\section*{Problem: how strongly a rough side wall mixes the modes of a silicon wire}

A wire runs along $x$. Its electrons are confined in $y$ by an oxide barrier of height $V_0$ and in $z$ by flat hard walls at $z=0$ and $z=d$. The side wall at $y=0$ is flat. The opposite side wall is rough and lies at
\begin{equation}
y=b(x)=b_0+\delta(x),\qquad \langle\delta\rangle=0 .
\end{equation}
The roughness is statistically uniform along the wire, with the covariance
\begin{equation}
C(s)=\langle\delta(x)\,\delta(x+s)\rangle=\Delta^2 e^{-s^2/\Lambda^2}.
\end{equation}

\textbf{Data.}
\begin{itemize}
\item Mean width $b_0=5$ nm and rms roughness $\Delta=0.3$ nm (given).
\item Correlation length $\Lambda=2$ nm (assumed).
\item Effective masses $m_x=m_y=0.2\,m_e$, equal in wire and oxide (assumed).
\item Barrier height $V_0=3$ eV (assumed).
\item Kinetic energy along the wire $\varepsilon=50$ meV for an electron in the second mode (given).
\end{itemize}
The numerical results therefore belong to this model wire. The mass $m_z$ and the thickness $d$ are constant and drop out of the answers.

\textbf{Find:}
\begin{enumerate}
\item[(a)] the element that couples two local cross-section modes, and the condition under which uncoupled mode space is exact;
\item[(b)] the rms coupling among the three lowest $y$ modes that share one $z$ mode;
\item[(c)] the size of the coupling term in energy units, and the rms shift of the lowest level;
\item[(d)] the effect of an added gate potential energy $V_g(x)$ that is uniform over the cross-section.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Coupling element and exactness condition}

With constant masses the Hamiltonian is
\begin{equation}
H=-\frac{\hbar^2}{2m_x}\frac{\partial^2}{\partial x^2}+H_\perp(x),\qquad
H_\perp(x)=-\frac{\hbar^2}{2m_y}\frac{\partial^2}{\partial y^2}-\frac{\hbar^2}{2m_z}\frac{\partial^2}{\partial z^2}+V(x,y,z).
\end{equation}
The local modes solve $H_\perp(x)\,|n\rangle=E_n(x)\,|n\rangle$ at each fixed $x$. They are chosen real, orthonormal and continuous in $x$. Brackets denote integrals over $y$ and $z$. Sums over modes include an integral over unbound modes.

\textbf{Coupled equations.} Write $\Psi=\sum_n\psi_n(x)\,|n\rangle$, insert it into $H\Psi=E\Psi$, and project on $\langle m|$:
\begin{equation}
-\frac{\hbar^2}{2m_x}\Big[\psi_m''+\sum_n\big(2A_{mn}\psi_n'+B_{mn}\psi_n\big)\Big]+E_m\psi_m=E\psi_m ,
\end{equation}
\begin{equation}
A_{mn}=\langle m|\partial_x n\rangle,\qquad B_{mn}=\langle m|\partial_x^2 n\rangle .
\end{equation}
Uncoupled mode space drops all $A_{mn}$ and $B_{mn}$.

Differentiating $\langle m|n\rangle=\delta_{mn}$ gives $A_{nm}=-A_{mn}$, so $A_{nn}=0$. Differentiating $A_{mn}$ itself gives $A_{mn}'=\langle\partial_x m|\partial_x n\rangle+B_{mn}$. Completeness and antisymmetry turn the first term into $-\sum_k A_{mk}A_{kn}$, hence
\begin{equation}
B_{mn}=A_{mn}'+\sum_k A_{mk}A_{kn}.
\end{equation}
If every $A_{mn}$ vanishes along the wire, every $B_{mn}$ vanishes too.

\textbf{The element.} Differentiate the mode equation with respect to $x$. The masses are constant, so $\partial_xH_\perp=\partial_xV$:
\begin{equation}
(\partial_xV)\,|n\rangle+H_\perp|\partial_x n\rangle=E_n'\,|n\rangle+E_n|\partial_x n\rangle .
\end{equation}
Project on $\langle m|$ with $m\neq n$ and use $\langle m|H_\perp=E_m\langle m|$. For $E_m\neq E_n$ this yields
\begin{equation}
A_{mn}=\frac{\langle m|\partial_xV|n\rangle}{E_n-E_m}.
\end{equation}
For $m=n$ the same projection gives the level slope, $E_n'=\langle n|\partial_xV|n\rangle$.

\textbf{The condition.} Suppose that
\begin{equation}
V(x,y,z)=V_1(x)+V_2(y,z).
\end{equation}
Then $V_1(x)$ adds a constant to $H_\perp$ at each $x$. The modes can be chosen independent of $x$, even where levels are degenerate. All $A_{mn}$ and $B_{mn}$ vanish, and the uncoupled equations are exact.

The converse holds for a potential that is differentiable in $x$ and has a bound lowest mode $\phi_0$ on a connected cross-section. If all couplings vanish, completeness gives $\partial_x\phi_0=0$. The differentiated mode equation then reduces to
\begin{equation}
(\partial_xV)\,\phi_0=E_0'(x)\,\phi_0 .
\end{equation}
The lowest mode has no zero inside the cross-section, so $\partial_xV=E_0'(x)$ depends on $x$ alone. Integration over $x$ returns the separable form.

\subsection*{(b) Rms coupling in the rough wire}

\textbf{Modes.} The modes are products $\phi_n(y;x)\,\chi_q(z)$, and $\chi_q$ does not depend on $x$. Modes with different $q$ are therefore uncoupled. For equal $q$ the $z$ energy cancels in $E_n-E_m$, so from here on $E_n$ denotes the $y$ energy alone.

Define $k_n=\sqrt{2m_yE_n}/\hbar$, $k_0=\sqrt{2m_yV_0}/\hbar$ and $\kappa_n=\sqrt{k_0^2-k_n^2}$. Inside the wire $\phi_n=N_n\sin(k_ny+\theta_n)$, and outside it decays with the constant $\kappa_n$. Matching value and slope at $y=0$ gives $\sin\theta_n=k_n/k_0$. Matching at $y=b$ gives
\begin{equation}
k_nb=n\pi-2\arcsin\frac{k_n}{k_0},\qquad n=1,2,\dots
\end{equation}

The squared sine integrates over the wire to $b/2+\sin\theta_n\cos\theta_n/k_n$, and the two tails add $\sin^2\theta_n/\kappa_n$. With $\cos\theta_n=\kappa_n/k_0$ the sum is $b/2+1/\kappa_n$. Normalization then fixes
\begin{equation}
N_n^2=\frac{2}{L_n},\qquad L_n=b+\frac{2}{\kappa_n},\qquad
\phi_n(b)=(-1)^{n+1}\sqrt{\frac{2E_n}{V_0L_n}} .
\end{equation}

\textbf{Moving wall.} The rough wall contributes $V_0\,\Theta(y-b(x))$ to the potential, where $\Theta$ is the unit step. Its derivative is
\begin{equation}
\partial_xV=-V_0\,b'(x)\,\delta_{\mathrm D}(y-b),
\end{equation}
with $\delta_{\mathrm D}$ the Dirac delta. Insert this and $\phi_n(b)$ into the coupling element:
\begin{equation}
A_{mn}=g_{mn}\,b'(x),\qquad
g_{mn}=-(-1)^{m+n}\,\frac{2\sqrt{E_mE_n}}{(E_n-E_m)\sqrt{L_mL_n}} .
\end{equation}
The slope $b'$ is a pure number, so $g_{mn}$ and $A_{mn}$ are inverse lengths.

\textbf{Levels at the mean width.} The data give $k_0=3.97$ nm$^{-1}$. Solving the matching condition at $b=b_0$ gives:

\begin{center}
\begin{tabular}{ccc}
\hline
$n$ & $E_n$ (meV) & $L_n$ (nm)\\
\hline
1 & 62.0 & 5.51\\
2 & 248 & 5.53\\
3 & 555 & 5.56\\
\hline
\end{tabular}
\end{center}

For the lowest pair,
\begin{equation}
g_{12}=\frac{2\sqrt{(62.0\ \mathrm{meV})(248\ \mathrm{meV})}}
{(186\ \mathrm{meV})\sqrt{(5.51\ \mathrm{nm})(5.53\ \mathrm{nm})}}
=0.242\ \mathrm{nm}^{-1}.
\end{equation}

\textbf{Rms slope.} For statistically uniform roughness the slope variance is minus the curvature of the covariance at zero separation:
\begin{equation}
\langle b'^2\rangle=-C''(0)=\frac{2\Delta^2}{\Lambda^2},\qquad
b'_{\mathrm{rms}}=\frac{\sqrt2\,(0.3\ \mathrm{nm})}{2\ \mathrm{nm}}=0.212.
\end{equation}
To first order in $\delta$, $g_{mn}$ is evaluated at $b_0$, and $A_{mn}^{\mathrm{rms}}=|g_{mn}|\,b'_{\mathrm{rms}}$:

\begin{center}
\begin{tabular}{ccc}
\hline
pair $(m,n)$ & $g_{mn}$ (nm$^{-1}$) & $A_{mn}^{\mathrm{rms}}$ (nm$^{-1}$)\\
\hline
(1,2) & 0.242 & 0.0513\\
(1,3) & −0.136 & 0.0289\\
(2,3) & 0.435 & 0.0923\\
\hline
\end{tabular}
\end{center}

\textbf{Check against hard walls.} As $V_0\to\infty$, $E_n\propto n^2$ and $L_n\to b$, so
\begin{equation}
g_{mn}\to-(-1)^{m+n}\frac{2mn}{(n^2-m^2)\,b}.
\end{equation}
Direct differentiation of the modes $\sqrt{2/b}\,\sin(n\pi y/b)$ gives the same value, $4/(3b)$, for the pair (1,2). At $b_0$ this limit is 0.267 nm$^{-1}$. The finite barrier gives the smaller value in the table.

\subsection*{(c) Energy scale of the coupling and of the level shift}

Let the second mode carry the wave $\psi_2=a\,e^{ik_xx}$ with
\begin{equation}
k_x=\frac{\sqrt{2m_x\varepsilon}}{\hbar}=0.512\ \mathrm{nm}^{-1}.
\end{equation}
In the equation for $\psi_1$, the coupling term to the second mode is
\begin{equation}
-\frac{\hbar^2}{2m_x}\big(2A_{12}\psi_2'+B_{12}\psi_2\big)=-\frac{\hbar^2}{2m_x}\big(2ik_xA_{12}+B_{12}\big)\psi_2 .
\end{equation}
To first order in $\delta$, the products $A_{1k}A_{k2}$ and the change of $g_{12}$ with $b$ drop out of $B_{12}$, which leaves $B_{12}=g_{12}\,b''$. The variance of $b''$ is the fourth derivative of the covariance at zero separation:
\begin{equation}
\langle b''^2\rangle=C''''(0)=\frac{12\Delta^2}{\Lambda^4},\qquad
B_{12}^{\mathrm{rms}}=|g_{12}|\,\frac{\sqrt{12}\,\Delta}{\Lambda^2}=0.0629\ \mathrm{nm}^{-2}.
\end{equation}
Since $A_{12}$ and $B_{12}$ are real, the two parts add in squares. The magnitude of the coupling term per unit amplitude has the rms value
\begin{equation}
U_{12}=\frac{\hbar^2}{2m_x}\sqrt{\big(2k_xA_{12}^{\mathrm{rms}}\big)^2+\big(B_{12}^{\mathrm{rms}}\big)^2}
=15.6\ \mathrm{meV},
\end{equation}
with $\hbar^2/2m_x=0.190$ eV\,nm$^2$.
This is 8.42\% of the spacing $E_2-E_1$.

The diagonal relation from part (a) gives the level shift:
\begin{equation}
\frac{dE_n}{db}=-V_0\,\phi_n(b)^2=-\frac{2E_n}{L_n}.
\end{equation}
To first order in $\delta$, the rms shift of the lowest level is
\begin{equation}
\delta E_1^{\mathrm{rms}}=\frac{2E_1\Delta}{L_1}
=\frac{2\,(62.0\ \mathrm{meV})(0.3\ \mathrm{nm})}{5.51\ \mathrm{nm}}
=6.75\ \mathrm{meV}.
\end{equation}

Uncoupled mode space keeps this shift through $E_1(x)$ and drops the coupling term. Both quantities are proportional to $\Delta$. At fixed $\Delta$, a longer correlation length lowers $U_{12}$, whose two parts scale as $1/\Lambda$ and $1/\Lambda^2$, and leaves $\delta E_1^{\mathrm{rms}}$ unchanged.

The correlation length $\Lambda$ is varied in the plot of $U_{12}$, its two parts and $\delta E_1^{\mathrm{rms}}$, with $b_0=5$ nm, $\Delta=0.3$ nm, $m_x=m_y=0.2\,m_e$, $V_0=3$ eV and $\varepsilon=50$ meV held fixed. The $B_{12}$ part dominates at short $\Lambda$ and the $A_{12}$ part at long $\Lambda$; they are equal at $\Lambda=2.39$ nm. The coupling term exceeds the level shift for short correlation lengths and falls below it for long ones.

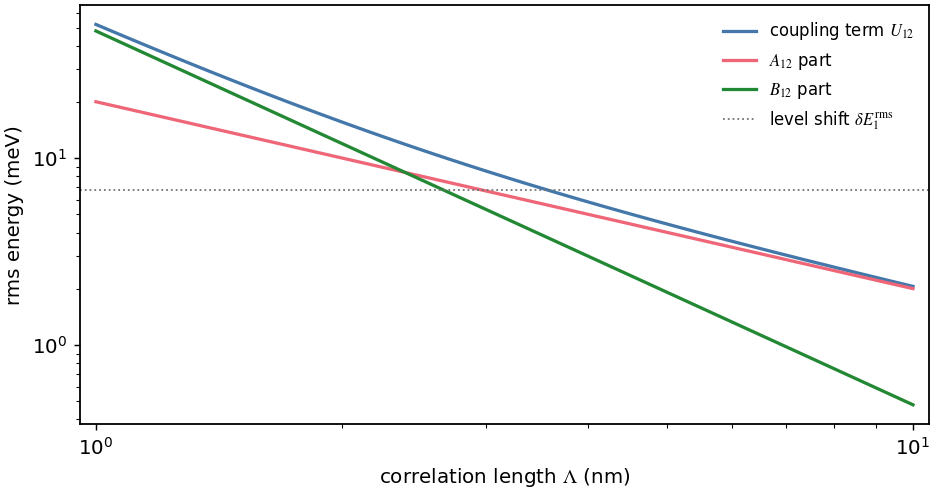

\subsection*{(d) Adding a uniform gate potential energy}

The term $V_g(x)$ raises all $E_n(x)$ by the same amount and leaves the modes unchanged. Every $A_{mn}$ and $B_{mn}$ keeps its value, however steep $V_g(x)$ is.

With a flat wall, $b'=0$, the total potential is $V_g(x)+V_2(y,z)$, and uncoupled mode space is exact. With the rough wall, $A_{12}=g_{12}b'$ differs from zero wherever the wall has a slope, because $g_{12}\neq0$. A gate potential energy that is uniform over the cross-section cannot cancel this coupling.

\textbf{Answer.} The coupling element is $A_{mn}=\langle m|\partial_xV|n\rangle/(E_n-E_m)$, and it vanishes for all pairs when $V=V_1(x)+V_2(y,z)$. In the model wire with 0.3 nm rms roughness, the two lowest $y$ modes that share one $z$ mode have an rms coupling element of 0.0513 nm$^{-1}$. The coupling term between them, with both $A_{12}$ and $B_{12}$, is 15.6 meV rms at the stated kinetic energy.